## Threshold power for Kerr-comb generation in a ring

### Premises and conventions

A ring of length $L$ carries one family of travelling modes in one direction and is coupled to one bus guide. Fields vary as $e^{-i\omega t}$. The pumped mode has number $\mu=0$ and resonance frequency $\omega$; the other modes are counted from it:

$$\omega_\mu=\omega+D_1\mu+\tfrac12D_2\mu^2,\qquad D_1=\frac{2\pi v_g}{L},\qquad v_g=\frac{c}{n_g}.$$

Here $n_g$ is the group index. The resonance condition $\beta(\omega_\mu)=\beta(\omega)+2\pi\mu/L$, expanded to order $\mu^2$, gives $D_2/v_g+\beta_2D_1^2=0$, where $\beta_2=d^2\beta/d\omega^2$. So $D_2=-v_g\beta_2D_1^2$, and anomalous dispersion, $\beta_2<0$, means $D_2>0$.

The further premises are these:

- All modes lose energy at the same rate $\kappa=\omega/Q$, with $Q$ the loaded quality factor. The part $\kappa_c=\omega/Q_c$ goes into the bus.
- The Kerr effect acts as $\partial A/\partial z=i\gamma|A|^2A$, where $|A|^2$ is the power in the guide and $\gamma$ is a real constant. Raman scattering and nonlinear loss are left out.
- Loss, coupling and Kerr phase change the field little in one round trip, so they may be averaged over the ring.
- Threshold means the least input power above which, at a suitable pump detuning, a pair of arbitrarily weak sidebands grows on a stationary pump field.

### Mode equations

Let $|a_\mu|^2$ be the energy in mode $\mu$. In the frame moving at $v_g$, with angle $\phi=2\pi z/L-D_1t$, the envelope is

$$A=\sqrt{v_g/L}\;\sum_\mu a_\mu e^{i\mu\phi}.$$

This normalisation is right because $\int_0^L|A|^2dz/v_g=\sum_\mu|a_\mu|^2$. Following the field at $v_g$ turns the Kerr law into $dA/dt=i\gamma v_g|A|^2A$. Division by $\sqrt{v_g/L}$ gives the Kerr rate per unit energy,

$$g=\frac{\gamma v_g^2}{L}=\frac{\gamma c^2}{n_g^2L}.$$

The drive coefficient $k$ follows from energy conservation. Let the bus amplitude $s$ have $|s|^2=P_{\rm in}$, and let the output be $s_{\rm out}=ts+ra_0$. Without internal loss,

$$-\kappa_c|a_0|^2+2\,{\rm Re}(k\,a_0^*s)=|s|^2-|ts+ra_0|^2$$

for all $a_0$ and $s$. Comparing terms gives $|t|=1$, $|r|^2=\kappa_c$ and $k^*=-t^*r$, hence $|k|=\sqrt{\kappa_c}$. The phase of $k$ is absorbed into $s$.

Let the pump frequency be $\omega_p$ and its detuning $\delta=\omega-\omega_p$. With the phase factors $e^{-i(\omega_p+D_1\mu)t}$ removed,

$$\dot a_\mu=-\left[\frac{\kappa}{2}+i\left(\delta+\frac{D_2\mu^2}{2}\right)\right]a_\mu+ig\sum_{j-l+m=\mu}a_ja_l^*a_m+\delta_{\mu0}\sqrt{\kappa_c}\,s .$$

### Stationary pump

With only $a_0$ present and $U=|a_0|^2$, setting $\dot a_0=0$ and taking the squared modulus gives

$$\kappa_cP_{\rm in}=U\left[\frac{\kappa^2}{4}+(\delta-gU)^2\right].$$

Define $\rho=2gU/\kappa$ and $\alpha=2\delta/\kappa$. Then

$$P_{\rm in}=P_0\,\rho\left[1+(\alpha-\rho)^2\right],\qquad P_0=\frac{\kappa^3}{8g\kappa_c}. \tag{1}$$

### Growth of a sideband pair

Let $a_{\pm\mu}$ be small, with $\mu\neq0$. To first order the Kerr sum for mode $\mu$ contains $a_0a_0^*a_\mu$ twice and $a_0a_{-\mu}^*a_0$ once. With $\Delta_\mu=\delta+D_2\mu^2/2-2gU$,

$$\frac{d}{dt}\begin{pmatrix}a_\mu\\a_{-\mu}^*\end{pmatrix}=\begin{pmatrix}-\kappa/2-i\Delta_\mu& iga_0^2\\-iga_0^{*2}&-\kappa/2+i\Delta_\mu\end{pmatrix}\begin{pmatrix}a_\mu\\a_{-\mu}^*\end{pmatrix}.$$

The characteristic equation is $(\lambda+\kappa/2)^2+\Delta_\mu^2-g^2U^2=0$, so

$$\lambda=-\frac{\kappa}{2}\pm\sqrt{g^2U^2-\Delta_\mu^2}.$$

One solution grows exactly when $g^2U^2>\kappa^2/4+\Delta_\mu^2$. With $\xi=D_2\mu^2/\kappa$ this condition reads

$$\rho^2>1+(\alpha+\xi-2\rho)^2. \tag{2}$$

### Least input power

Condition (2) requires $\rho>1$, and (1) gives $P_{\rm in}\ge P_0\rho$. No pair can therefore grow at $P_{\rm in}\le P_0$.

To find the threshold of a given pair, minimise (1) over the closed region bounded by (2). A minimum exists because $P_{\rm in}$ grows without bound as $\rho\to\infty$, and also as $|\alpha|\to\infty$ at bounded $\rho\ge1$. It cannot lie inside the region: $\partial P_{\rm in}/\partial\alpha=0$ requires $\alpha=\rho$, and there $\partial P_{\rm in}/\partial\rho=P_0\neq0$. It lies on the boundary, which is described by a real parameter $u$:

$$\rho=\cosh u,\qquad \alpha+\xi-2\rho=\sinh u .$$

Then $\alpha-\rho=\cosh u+\sinh u-\xi=e^u-\xi$, and the threshold of the pair is

$$P_\mu=P_0\min_u\,\cosh u\left[1+(e^u-\xi)^2\right]. \tag{3}$$

The growth region is connected and $P_{\rm in}$ is continuous and unbounded on it. Every input power above $P_\mu$ therefore has a detuning at which the pair grows.

Both factors in (3) are at least 1. They equal 1 together only if $u=0$ and $\xi=1$. The lowest value $P_0$ is thus reached when

$$D_2\mu^2=\kappa,\qquad \delta=gU=\frac{\kappa}{2}. \tag{4}$$

The first condition needs $D_2>0$, that is, anomalous dispersion. Inserting $\kappa=\omega/Q$, $\kappa_c=\omega/Q_c$ and $g=\gamma c^2/(n_g^2L)$ into $P_0$ gives

$$\boxed{P_{\rm th}=\frac{\omega^2n_g^2L\,Q_c}{8c^2\gamma Q^3}}$$

This is the threshold of the ring if an integer $\mu$ satisfies (4). If none does, the choice $u=0$ in (3) still bounds the threshold $P_{\rm ring}$ from above, for any pair $\mu$:

$$P_{\rm th}\le P_{\rm ring}\le P_{\rm th}\left[1+\left(1-\frac{D_2\mu^2}{\kappa}\right)^2\right]. \tag{5}$$

For normal dispersion $\xi<0$, so $e^u-\xi>e^u$ and the function in (3) exceeds $\cosh u\,(1+e^{2u})=2e^u\cosh^2u$ at every $u$. The latter is least at $\tanh u=-1/2$, where it equals $8/(3\sqrt3)$. The threshold then exceeds $8P_{\rm th}/(3\sqrt3)$, whatever the size of $D_2$.

The plot below shows the pair threshold (3), in units of $P_0$, against $\xi=D_2\mu^2/\kappa$, together with the upper bound from $u=0$. The two curves touch at the minimum $\xi=1$; above it the true threshold rises much more slowly than the bound. On the side of normal dispersion, $\xi<0$, the threshold stays above the horizontal line and climbs as $\xi$ becomes more negative.

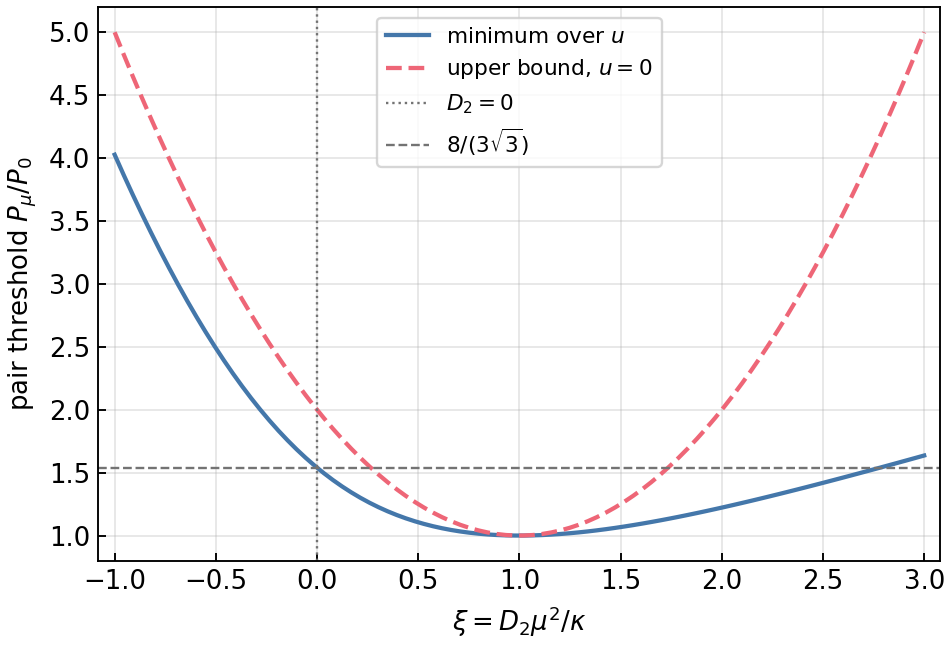

### Numerical illustration

Consider a model ring of the silicon nitride kind with a mode spacing $D_1/2\pi$ of 100 GHz, a loaded quality factor of 10⁷, and a pumped resonance at a vacuum wavelength of 1550 nm. The assumed parameters are $n_g=$ 2.1, $\gamma=$ 1 W⁻¹ m⁻¹, $Q_c=$ 2 × 10⁷ and $D_2/2\pi=$ 1 MHz. The results below belong to this model.

The length is $L=v_g/(D_1/2\pi)=$ 1.43 mm, and the linewidth is $\kappa/2\pi=$ 19.3 MHz. The fractional energy loss per round trip, $\kappa L/v_g$, is 0.00122. The boxed formula gives

$$P_{\rm th}=\frac{\omega^2n_g^2L\,Q_c}{8c^2\gamma Q^3},\quad\text{with the value}$$

0.259 mW.

At this point the ring stores an energy $U=\kappa/(2g)$ of 4.26 pJ, which corresponds to a circulating power $Uv_g/L$ of 426 mW.

For the pair $\mu=\pm4$, the ratio $D_2\mu^2/\kappa$ is 0.827. By (5), the threshold of the model ring lies between 0.259 mW and 0.266 mW.